## Backscattering from the $T_2$ phonon of diamond and zincblende crystals

In backscattering from a low-index face, two linear polarisations decide whether the longitudinal optical (LO) phonon, the transverse optical (TO) phonon, both or neither appear in the first-order Raman spectrum. The rules follow from the symmetry of one third-rank tensor and from the direction of the phonon wavevector.

### Premises and conventions

The axes $x,y,z$ lie along the cubic axes $[100],[010],[001]$. The crystal has two atoms per primitive cell, and $\mathbf u$ is the displacement of the first sublattice minus that of the second. The premises are these.

1. Light enters along the normal of a flat face and is collected along the same normal. The unit vector $\mathbf n$ points along the incident propagation. Both polarisations, $\mathbf e_i$ for the incident and $\mathbf e_s$ for the scattered light, are real unit vectors perpendicular to $\mathbf n$.
2. The phonon wavevector $\mathbf q$ is small enough for the coupling coefficients to take their $q\to0$ values, and large enough compared with the phonon frequency divided by $c$ for the electric field of the phonon to be treated without retardation.
3. The change of the optical susceptibility is linear in the phonon displacement and in the macroscopic electric field that accompanies it.
4. The phonons are in thermal equilibrium, and the crystal has no free carriers, static strain or static electric field.

The notation $\mathbf k_i(\mathbf e_i,\mathbf e_s)\mathbf k_s$ lists the incident direction, the incident polarisation, the scattered polarisation and the scattered direction. A bar reverses a direction, so $z(x,y)\bar z$ means light travelling along $z$ with polarisation $x$, scattered back with polarisation $y$.

Translation symmetry along the face conserves the in-plane wavevector. It is zero for both light waves, hence also for the phonon, and $\mathbf q$ is parallel to $\mathbf n$. This argument does not need a transparent crystal.

### The form of the Raman tensor

At $q\to0$ the part of the susceptibility change that is linear in the displacement is

$$
\delta\chi_{ij}=\sum_k R_{ijk}\,u_k .
$$

Consider first the point group $T_d$, with its operations taken about an atom. They map each sublattice onto itself, so $\mathbf u$ transforms as an ordinary vector, which is the representation $T_2$. The tensor $R_{ijk}$ must be invariant under every operation.

**Twofold rotations.** The rotation about $z$ reverses $x$ and $y$. It multiplies $R_{ijk}$ by $(-1)^{n_x+n_y}$, where $n_x,n_y,n_z$ count how often each axis occurs among the three indices. A nonzero element therefore needs $n_x+n_y$ even. The rotations about $x$ and $y$ likewise require $n_y+n_z$ and $n_x+n_z$ to be even. The three counts thus have equal parity. Since their sum is 3, all are odd, and each equals 1. What survives is the set of six elements whose indices are a permutation of $x,y,z$.

**Threefold rotation.** The rotation about $[111]$ permutes the axes cyclically, which gives

$$
R_{xyz}=R_{yzx}=R_{zxy},\qquad R_{yxz}=R_{zyx}=R_{xzy}.
$$

**Mirror plane.** The reflection that exchanges $x$ and $y$ gives $R_{xyz}=R_{yxz}$. All six elements are equal, and their common value is called $d$.

No operation forces $d$ to vanish. Each element of $T_d$ permutes the axes and reverses an even number of them, so it leaves the product $xyz$, and with it the tensor just found, unchanged. For displacements along $x$, $y$ and $z$ the Raman tensors are therefore

$$
R_x=\begin{pmatrix}0&0&0\\0&0&d\\0&d&0\end{pmatrix},\quad
R_y=\begin{pmatrix}0&0&d\\0&0&0\\d&0&0\end{pmatrix},\quad
R_z=\begin{pmatrix}0&d&0\\d&0&0\\0&0&0\end{pmatrix}.
$$

The diamond structure has in addition an inversion centre midway between neighbouring atoms. Inversion reverses each atomic displacement and also exchanges the sublattices. The two sign changes cancel in $\mathbf u$, which is therefore even; the representation is $T_{2g}$. The susceptibility is even too, so inversion adds no condition and the same three matrices hold.

### Longitudinal and transverse modes

In zincblende the displacement can carry a polarisation. Let $N$ be the number of primitive cells per volume, $e^*$ the effective charge and $\varepsilon_\infty$ the relative permittivity above the phonon frequencies. The twofold and threefold rotations make every second-rank tensor of the crystal a multiple of the unit matrix, so these coefficients are scalars and

$$
\mathbf P=Ne^*\mathbf u+\varepsilon_0(\varepsilon_\infty-1)\mathbf E .
$$

Without retardation $\mathbf E$ is parallel to $\mathbf q$, hence to $\mathbf n$. Without free charge, $\mathbf n\cdot(\varepsilon_0\mathbf E+\mathbf P)=0$. Inserting $\mathbf P$ yields

$$
\mathbf E=-\frac{Ne^*}{\varepsilon_0\varepsilon_\infty}\,\mathbf n\,(\mathbf n\cdot\mathbf u).
$$

With reduced mass $\mu$ and a restoring constant $K$, which is again a scalar by symmetry, the equation of motion is $\mu\ddot{\mathbf u}=-K\mathbf u+e^*\mathbf E$. A displacement perpendicular to $\mathbf n$ produces no field, whereas one along $\mathbf n$ produces a field along itself. The modes are thus one LO mode along $\mathbf n$ and two degenerate TO modes perpendicular to it, with

$$
\omega_T^2=\frac K\mu,\qquad
\omega_L^2=\frac K\mu+\frac{N e^{*2}}{\varepsilon_0\varepsilon_\infty\mu}.
$$

The field also changes the susceptibility. Since $\mathbf E$ transforms under $T_d$ in the same way as $\mathbf u$, the symmetry argument above applies again: this contribution has the same matrix form, with another coefficient $g$ in place of $d$. The TO modes keep the element $d_T=d$, while the LO mode has

$$
d_L=d-g\,\frac{Ne^*}{\varepsilon_0\varepsilon_\infty}.
$$

In diamond crystals $\mathbf P$ is odd under inversion and $\mathbf u$ is even, so $e^*=0$. It follows that $\omega_L=\omega_T$ and $d_L=d_T=d$. The labels LO and TO then distinguish displacement directions within one spectral line. The rules with a single element $d$ hold for diamond crystals, and for zincblende crystals when $d_L=d_T$. Keeping the two symbols separate covers the general zincblende case.

### Intensity for arbitrary polarisations

The amplitude for scattering by a mode with unit displacement $\hat{\mathbf u}$ is proportional to $\mathbf e_s^{\mathsf T}\bigl(\sum_k\hat u_kR_k\bigr)\mathbf e_i$. Multiplying out the matrices gives $d\,\hat{\mathbf u}\cdot\mathbf w$, where

$$
\mathbf w=\begin{pmatrix}
e_{s,y}e_{i,z}+e_{s,z}e_{i,y}\\
e_{s,x}e_{i,z}+e_{s,z}e_{i,x}\\
e_{s,x}e_{i,y}+e_{s,y}e_{i,x}
\end{pmatrix}.
$$

Phonons created in different modes lead to orthogonal final states, so intensities, not amplitudes, are added over the modes. Let $S$ be the intensity divided by the factors that do not depend on polarisation: the incident power, the frequency factors, the phonon occupation factor and the transmission of the face. The last belongs to this list because a cubic crystal is isotropic in linear optics, so at normal incidence the face transmits all linear polarisations equally.

The LO mode has $\hat{\mathbf u}=\mathbf n$. The two TO directions complete $\mathbf n$ to an orthonormal triad, and the squared components of $\mathbf w$ along the triad add up to $|\mathbf w|^2$. Therefore

$$
S_{LO}=|d_L|^2(\mathbf n\cdot\mathbf w)^2,\qquad
S_{TO}=|d_T|^2\left[\,|\mathbf w|^2-(\mathbf n\cdot\mathbf w)^2\right].
$$

The choice of the two TO directions has dropped out, and reversing $\mathbf n$ changes nothing. The modulus signs allow for complex elements in an absorbing crystal.

In what follows $\theta$ is the angle of the incident polarisation and $\varphi$ that of the scattered polarisation. Both are measured in the face from the same crystal direction and in the same sense.

### The (001) face

Here $\mathbf n=(0,0,1)$. With angles measured from $[100]$ towards $[010]$,

$$
\mathbf e_i=(\cos\theta,\sin\theta,0),\qquad \mathbf e_s=(\cos\varphi,\sin\varphi,0).
$$

Neither vector has a $z$ component, so $w_x=w_y=0$. The third component is $w_z=\cos\varphi\sin\theta+\sin\varphi\cos\theta=\sin(\theta+\varphi)$. Hence

$$
S_{LO}=|d_L|^2\sin^2(\theta+\varphi),\qquad S_{TO}=0 .
$$

The face shows the LO phonon alone. Let $x'$ lie along $[110]$ and $y'$ along $[\bar110]$, that is, at angles $\pi/4$ and $3\pi/4$. The four standard configurations are

| Configuration | $\theta+\varphi$ | $S_{LO}$ | $S_{TO}$ |
|---|---|---|---|
| $z(x,y)\bar z$ | $\pi/2$ | $\lvert d_L\rvert^2$ | 0 |
| $z(x',x')\bar z$ | $\pi/2$ | $\lvert d_L\rvert^2$ | 0 |
| $z(x,x)\bar z$ | 0 | 0 | 0 |
| $z(x',y')\bar z$ | $\pi$ | 0 | 0 |

### The (110) face

Now $\mathbf n=(1,1,0)/\sqrt2$. The in-plane unit vectors are $\mathbf a=(1,-1,0)/\sqrt2$ and $\mathbf c=(0,0,1)$, and the angles run from $\mathbf a$ towards $\mathbf c$:

$$
\mathbf e_i=\cos\theta\,\mathbf a+\sin\theta\,\mathbf c,\qquad
\mathbf e_s=\cos\varphi\,\mathbf a+\sin\varphi\,\mathbf c .
$$

Insertion into the definition of $\mathbf w$ gives

$$
w_x=-\frac{\sin(\theta+\varphi)}{\sqrt2},\qquad
w_y=\frac{\sin(\theta+\varphi)}{\sqrt2},\qquad
w_z=-\cos\theta\cos\varphi .
$$

Since $w_x+w_y=0$, the product $\mathbf n\cdot\mathbf w$ vanishes for all angles. Therefore

$$
S_{LO}=0,\qquad
S_{TO}=|d_T|^2\left[\sin^2(\theta+\varphi)+\cos^2\theta\cos^2\varphi\right].
$$

The face shows the TO phonon alone. Its intensity is $|d_T|^2$ when both polarisations lie along $\mathbf a$, and again $|d_T|^2$ when one lies along $\mathbf a$ and the other along $\mathbf c$. It is zero when both lie along $\mathbf c$.

### The (111) face

Take $\mathbf n=(1,1,1)/\sqrt3$, $\mathbf a=(1,-1,0)/\sqrt2$ and $\mathbf b=(1,1,-2)/\sqrt6$, with angles measured from $\mathbf a$ towards $\mathbf b$. Since $\mathbf w$ is linear in each polarisation and symmetric under their exchange, three special cases suffice:

$$
\begin{aligned}
\mathbf w(\mathbf a,\mathbf a)&=(0,0,-1)=-\tfrac1{\sqrt3}\mathbf n+\sqrt{\tfrac23}\,\mathbf b,\\
\mathbf w(\mathbf b,\mathbf b)&=\left(-\tfrac23,-\tfrac23,\tfrac13\right)=-\tfrac1{\sqrt3}\mathbf n-\sqrt{\tfrac23}\,\mathbf b,\\
\mathbf w(\mathbf a,\mathbf b)&=\tfrac1{\sqrt3}(1,-1,0)=\sqrt{\tfrac23}\,\mathbf a .
\end{aligned}
$$

These enter with the weights $\cos\theta\cos\varphi$, $\sin\theta\sin\varphi$ and $\sin(\theta+\varphi)$, respectively. The addition theorems then give

$$
\mathbf w=-\frac{\cos(\theta-\varphi)}{\sqrt3}\,\mathbf n
+\sqrt{\frac23}\left[\sin(\theta+\varphi)\,\mathbf a+\cos(\theta+\varphi)\,\mathbf b\right].
$$

The square bracket is a unit vector in the face, so

$$
S_{LO}=\frac{|d_L|^2}{3}\cos^2(\theta-\varphi),\qquad
S_{TO}=\frac{2|d_T|^2}{3}.
$$

For parallel polarisations the LO intensity is $|d_L|^2/3$; for crossed polarisations it is zero. The TO intensity is $2|d_T|^2/3$ in both cases, and it does not change when the crystal is turned about its normal.

Of the three faces of a diamond crystal, only (111) keeps a constant total intensity when parallel polarisations are turned together, whereas on (001) and (110) the line can vanish. The plot shows $(S_{LO}+S_{TO})/|d|^2$ for $d_L=d_T=d$ and $\varphi=\theta$, with $\theta$ measured from $[100]$ on (001) and from $\mathbf a$ on the other two faces. The (001) curve is zero at both ends of the quarter turn, while the (110) curve starts at the (111) value, rises above it and falls to zero where both polarisations lie along $\mathbf c$.

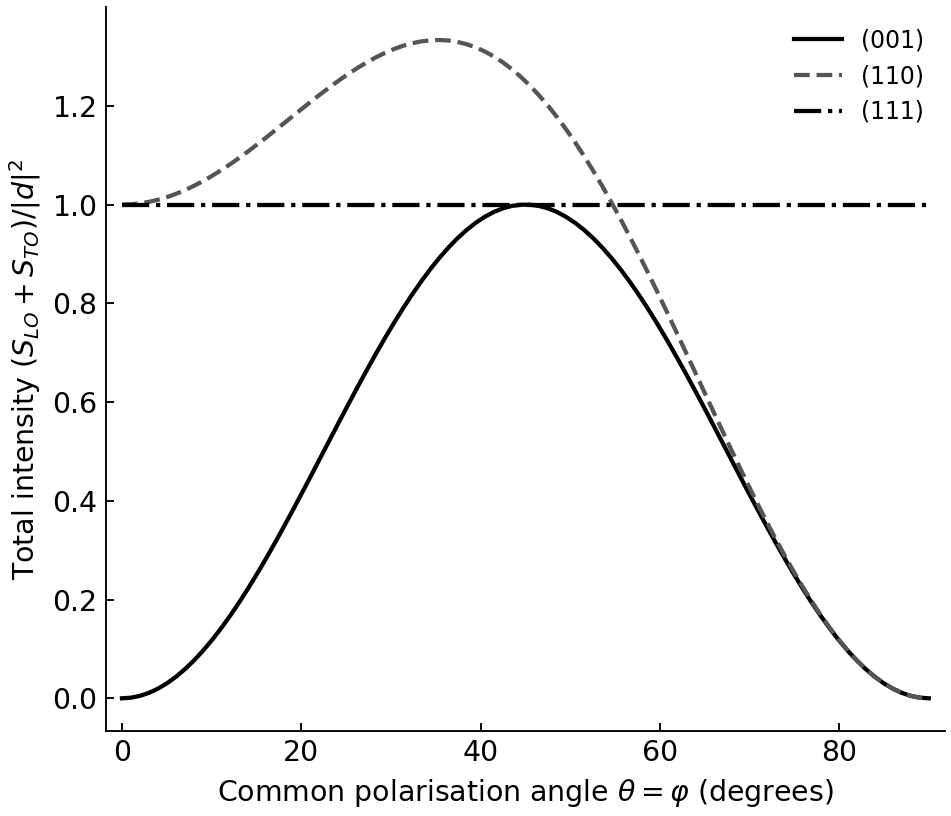

### Rotating the polariser on Si (001)

Silicon has the diamond structure, so its LO and TO modes share one line and $d_L=d_T=d$. On the (001) face the line comes from the displacement along the normal. At constant incident power, and with a detector response independent of polarisation, the detected rate is

$$
I(\theta,\varphi)=I_0\sin^2(\theta+\varphi),
$$

where $I_0$ is the largest rate. Three scans follow from this formula.

- With the analyser fixed at $\varphi$ and the polariser turned, $I=I_0\sin^2(\theta+\varphi)$. The period is $\pi$ and a maximum lies at $\theta=\pi/2-\varphi$.
- With the analyser kept parallel to the polariser, $\varphi=\theta$ and $I_\parallel=I_0\sin^2 2\theta$.
- With the analyser kept crossed, $\varphi=\theta+\pi/2$ and $I_\perp=I_0\cos^2 2\theta$.

The last two scans have period $\pi/2$. Their sum is $I_0$ at every angle, so without an analyser the rate does not depend on the polariser angle.

**Numerical illustration.** A Si (001) wafer at 300 K is illuminated at a vacuum wavelength of 532 nm. The compiled TO frequency is 517 cm⁻¹ (Ioffe Institute, 300 K), and by the degeneracy shown above it is also the LO frequency. Subtracting this wavenumber $\tilde\nu$ from that of the laser, $1/\lambda_S=1/\lambda-\tilde\nu$, places the Stokes line at 547.0 nm, where the detector is set.

The polariser scale is referred to $[100]$. The analyser is fixed at an unknown angle $\varphi$ between $[100]$ and $[010]$. After subtraction of the background, the readings are $I_1=$ 530 s⁻¹ at $\theta=0$ and $I_2=$ 4470 s⁻¹ at $\theta=\pi/2$. The formula for the fixed analyser gives

$$
I_1=I_0\sin^2\varphi,\qquad I_2=I_0\cos^2\varphi,
$$

and therefore

$$
I_0=I_1+I_2,\qquad \varphi=\arctan\sqrt{I_1/I_2}.
$$

The positive root is the right one because $\varphi$ lies in the first quadrant. The results are $I_0=$ 5000 s⁻¹ and $\varphi=$ 19.0°. The maximum of the scan lies at $\theta=$ 71.0°.

With $\varphi$ known, the rates relative to $I_0$ follow for all three scans:

| $\theta$ (degrees) | analyser fixed at $\varphi$ | analyser parallel | analyser crossed |
|---|---|---|---|
| 10 | 0.235 | 0.117 | 0.883 |
| 25 | 0.483 | 0.587 | 0.413 |
| 40 | 0.735 | 0.970 | 0.030 |
| 55 | 0.924 | 0.883 | 0.117 |
| 70 | 1.000 | 0.413 | 0.587 |